LOSSLESS PORES CANNOT RAISE THE LOSS TANGENT

A porous low-permittivity film consists of a solid skeleton and of pores. The five problems below relate the loss tangent of the whole film to that of its skeleton, first for any pore geometry and then for two definite ones.

Conventions and premises. Fields vary as exp(+iωt), and a complex relative permittivity is written κ = k(1 − i tan δ) with k > 0. The skeleton has κₘ = kₘ(1 − iτ), where τ = tan δₘ > 0. The pores are lossless, with real permittivity kₚ > 0. Both phases are homogeneous, isotropic and linear, and the skeleton keeps the same κₘ whatever the pores look like. The sample is small compared with the wavelength, so that the electric field is the gradient of a potential.

The sample fills a capacitor with plates of area A at z = 0 and z = d, and its volume is Ω = Ad. No flux leaves through the side walls. With a voltage amplitude V₀ across the plates, the potential is φ = V₀u/d, where the scaled potential u obeys

∇·(κ∇u) = 0, u = 0 at z = 0, u = d at z = d.

At each interface between skeleton and pore, u and the normal component of κ∇u are continuous. The effective permittivity κ_eff is that of the homogeneous filling which would put the same charge on the plates:

κ_eff = (1/A) ∫ κ ∂u/∂z dS, taken over the plate z = d.

PROBLEM 1. The effective permittivity as a sum over the phases

Show that κ_eff = κₘgₘ + kₚgₚ, where gₘ and gₚ are real and not negative.

Solution. Multiply ∇·(κ∇u) = 0 by the complex conjugate u* and integrate over the sample. Integration by parts gives

∫ κ|∇u|² dV = ∮ u* κ n·∇u dS,

with n the outward normal. The interfaces contribute nothing, because u* and the normal component of κ∇u are continuous there. The side walls contribute nothing, because no flux crosses them. The plate z = 0 contributes nothing, because u = 0 on it. On the plate z = d the factor u* equals d, and the remaining integral is Aκ_eff. Therefore

∫ κ|∇u|² dV = d A κ_eff = Ω κ_eff.

Since κ is constant within each phase, the integral splits into two parts:

κ_eff = κₘgₘ + kₚgₚ,
gₘ = (1/Ω) ∫ |∇u|² dV over the skeleton,
gₚ = (1/Ω) ∫ |∇u|² dV over the pores.

Both weights are integrals of a squared magnitude, hence real and not negative. They depend on the geometry and on the permittivities, because u does.

PROBLEM 2. The bound for any geometry and any skeleton loss

Show that tan δ_eff ≤ tan δₘ, and find the condition for equality.

Solution. Insert κₘ = kₘ(1 − iτ) into the result of Problem 1 and separate the parts:

Re κ_eff = kₘgₘ + kₚgₚ,
−Im κ_eff = τkₘgₘ.

The ratio of the second line to the first is the effective loss tangent:

tan δ_eff = τ · kₘgₘ/(kₘgₘ + kₚgₚ).

The real part is positive: if both weights vanished, u would be constant throughout the sample, which contradicts its different values on the plates. The fraction multiplying τ lies between 0 and 1, since neither term in its denominator is negative. Hence

tan δ_eff ≤ tan δₘ.

Equality requires gₚ = 0, that is, no field in the pores. As soon as the pores carry field, the inequality is strict.

The proof sets no upper limit on τ and assumes nothing about the shape, size or connection of the pores. Its physical content is an account of two quantities. The pores add the term kₚgₚ to the real part, which measures storage, and they add nothing to the imaginary part, which measures dissipation.

PROBLEM 3. Small loss: a derivative that counts energy

Let F(κₘ) denote the effective permittivity as a function of the skeleton permittivity at fixed geometry and fixed kₚ, and let k_eff = F(kₘ) be its value for a lossless skeleton. Show that for small τ

tan δ_eff/tan δₘ = (kₘ/k_eff) dk_eff/dkₘ,

and that the right-hand side is the share of the electrostatic field energy stored in the skeleton.

Solution. Repeat the integration of Problem 1 with u in place of u*. This gives a second expression for the same quantity, without complex conjugates:

F(κₘ) = (1/Ω) ∫ κ ∇u·∇u dV.

The equations for u are linear, their coefficients are linear in κₘ, and they have a unique solution for Re κₘ > 0. The solution is therefore an analytic function of κₘ there. Let v = ∂u/∂κₘ. Differentiation gives

dF/dκₘ = (1/Ω) ∫ ∇u·∇u dV over the skeleton + (2/Ω) ∫ κ ∇u·∇v dV over the sample.

The potential u is fixed on both plates, so v = 0 there. Integrating the last term by parts moves the derivative from v to κ∇u. The volume term then vanishes because ∇·(κ∇u) = 0, the plate terms because v = 0, and the side-wall terms because no flux crosses the walls. What remains, evaluated at the real value kₘ, where u is real, is

dk_eff/dkₘ = gₘ.

The change of the field pattern thus drops out of the first derivative.

Now expand F about kₘ for a small loss:

F(kₘ − iτkₘ) = k_eff − iτkₘ dk_eff/dkₘ + terms of order τ².

F is real for real argument, so its Taylor coefficients are real. The term of order τ² therefore changes the real part, and the imaginary part is next corrected at order τ³. Dividing the two parts gives

tan δ_eff/τ = w + terms of order τ², with w = (kₘ/k_eff) dk_eff/dkₘ = kₘgₘ/k_eff.

It remains to identify w. With a static voltage V₀ and real permittivities, the energy in the skeleton is

Uₘ = ½ε₀kₘ(V₀/d)² Ωgₘ,

and that in the pores is Uₚ = ½ε₀kₚ(V₀/d)² Ωgₚ. By Problem 1 their sum is ½ε₀k_eff(V₀/d)² Ω. Consequently

w = Uₘ/(Uₘ + Uₚ), 0 ≤ w ≤ 1.

The logarithmic derivative of k_eff with respect to kₘ is the skeleton's share of the energy. A formula for k_eff therefore suffices to obtain the loss ratio, and the fields need not be computed again.

PROBLEM 4. Closed spherical pores

Take kₚ = 1. Each pore is a sphere of radius a, surrounded by a concentric skeleton shell of outer radius b. All such units have the same porosity p = a³/b³, and units of ever smaller size fill the sample. Find k_eff for a lossless skeleton, and obtain w both from the fields and from the derivative.

Solution. Place one unit in a homogeneous medium whose permittivity k_eff is chosen so that the field outside remains uniform. With the origin at the centre of the sphere, and apart from an additive constant,

pore: u = αr cos θ,
shell: u = (βr + γa³/r²) cos θ,
outside: u = r cos θ.

Continuity of u and of the normal component of k∇u at r = a and at r = b requires

α = β + γ, α = kₘ(β − 2γ),
β + pγ = 1, k_eff = kₘ(β − 2pγ).

Define N = 2kₘ + 1 + p(kₘ − 1) and M = 2kₘ + 1 − 2p(kₘ − 1). The first three conditions give

α = 3kₘ/N, β = (2kₘ + 1)/N, γ = (kₘ − 1)/N,

and the fourth gives

k_eff = kₘM/N.

Since a unit leaves the outside field unchanged, further units can be inserted without altering k_eff. Continuing until the volume of the surrounding medium tends to zero leaves a film made of skeleton and pores, with this same k_eff.

Energy from the fields. Inside the pore |∇u|² = α², so gₚ = pα². The pore share of the energy is

gₚ/k_eff = p(9kₘ²/N²)(N/(kₘM)) = 9pkₘ/(MN),

and hence

w = 1 − 9pkₘ/(MN).

Energy from the derivative. Taking the logarithm of k_eff = kₘM/N and differentiating gives

w = 1 + kₘ(M′N − N′M)/(MN), with M′ = 2 − 2p and N′ = 2 + p.

The bracket is

M′N − N′M = −3p(2kₘ + 1) + 6p(kₘ − 1) = −9p,

which reproduces the value of w found from the fields. For 0 < p < 1 both M and N are positive, because M = 2kₘ(1 − p) + 1 + 2p and N = kₘ(2 + p) + 1 − p. The pore share is then positive, and w < 1.

PROBLEM 5. A SiCN film and an air gap in series

A model SiCN film of thickness h_f = 10 nm lies on one plate, and an air gap of thickness h_g = 5 nm separates it from the other. The film has an assumed permittivity kₘ = 5 and an assumed loss tangent τ = 0.02. The gap is modelled as lossless with permittivity 1.

(a) Find k_eff and the small-loss ratio w.
(b) Find the loss ratio for any τ.
(c) Which gap thickness halves the loss tangent at small loss?
(d) Compare the stack with a film of the same skeleton material that holds the same volume fraction of air in the closed spherical pores of Problem 4.

Solution to (a). The normal displacement is the same in both layers, so the voltages across them are proportional to h_f/kₘ and h_g. Their sum must equal the voltage across a homogeneous layer of thickness h_f + h_g:

(h_f + h_g)/k_eff = h_f/kₘ + h_g,
k_eff = kₘ(h_f + h_g)/(h_f + kₘh_g).

Differentiation gives

dk_eff/dkₘ = h_f(h_f + h_g)/(h_f + kₘh_g)²,

and with Problem 3

w = (kₘ/k_eff) dk_eff/dkₘ = h_f/(h_f + kₘh_g).

The energy gives the same result directly. At equal displacement the energy density is proportional to 1/k, so the energies of film and gap stand in the ratio h_f/kₘ to h_g.

For the model stack k_eff = 2.14 and w = 0.286. The film occupies a fraction 0.667 of the volume but holds only the fraction w of the energy. The small-loss value of the effective loss tangent is wτ = 0.00571, compared with 0.02 for the film alone.

Solution to (b). The series formula also holds for complex permittivity. With 1/κₘ = (1 + iτ)/[kₘ(1 + τ²)],

(h_f + h_g)/κ_eff = h_f(1 + iτ)/[kₘ(1 + τ²)] + h_g.

The loss tangent is the ratio of the imaginary to the real part of 1/κ_eff:

tan δ_eff/tan δₘ = h_f/[h_f + kₘh_g(1 + τ²)].

This is less than 1 for every τ when h_g > 0, in agreement with Problem 2. Dividing the small-loss ratio w by this ratio gives 1 + (1 − w)τ². The small-loss formula therefore overestimates the loss tangent of the model stack by the relative amount (1 − w)τ² = 2.86 × 10⁻⁴.

Solution to (c). Setting w = ½ gives kₘh_g = h_f, so that

h_g = h_f/kₘ = 2 nm.

At this thickness film and gap store equal energies.

Solution to (d). The air fraction is p = h_g/(h_f + h_g) = 0.333. Problem 4 then gives the second row of the table; the last column is the small-loss value wτ.

Arrangement | k_eff | w | wτ
Film and gap in series | 2.14 | 0.286 | 0.00571
Closed spherical pores | 3.38 | 0.854 | 0.0171

Both arrangements contain the same amounts of skeleton and air, yet their loss tangents differ, because the geometry decides how the field energy is divided. In the series stack the gap takes the larger part of the energy, while around the closed pores the skeleton keeps the larger part. Both ratios lie below 1, as the bound of Problem 2 requires.

The small-loss ratio w = tan δ_eff/tan δₘ is plotted against the air fraction p for both arrangements, with kₘ = 5 held fixed; the vertical line marks the air fraction p = 0.333 of the table. Both curves fall from 1 without air to 0 without skeleton, but the series gap lowers the ratio steeply already at small p, while closed pores lower it only slowly until little skeleton is left.

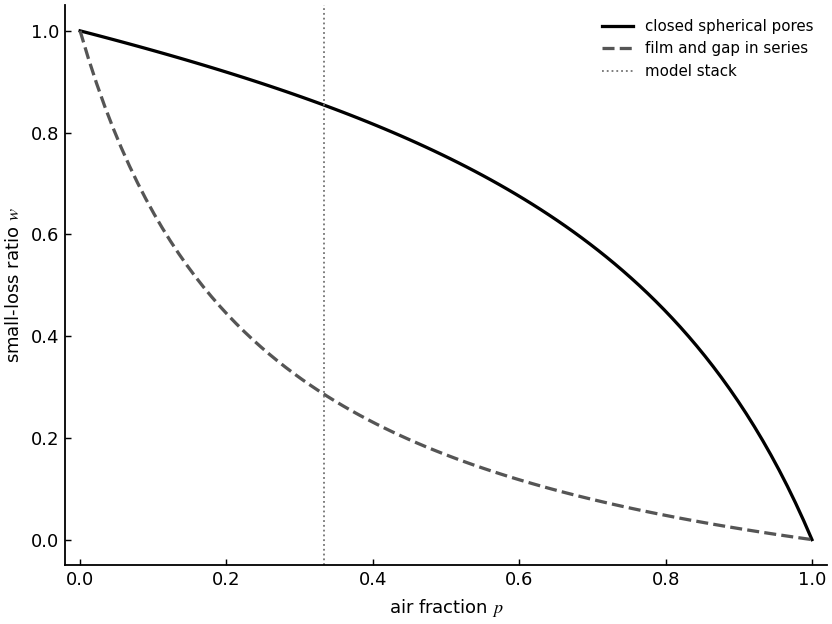

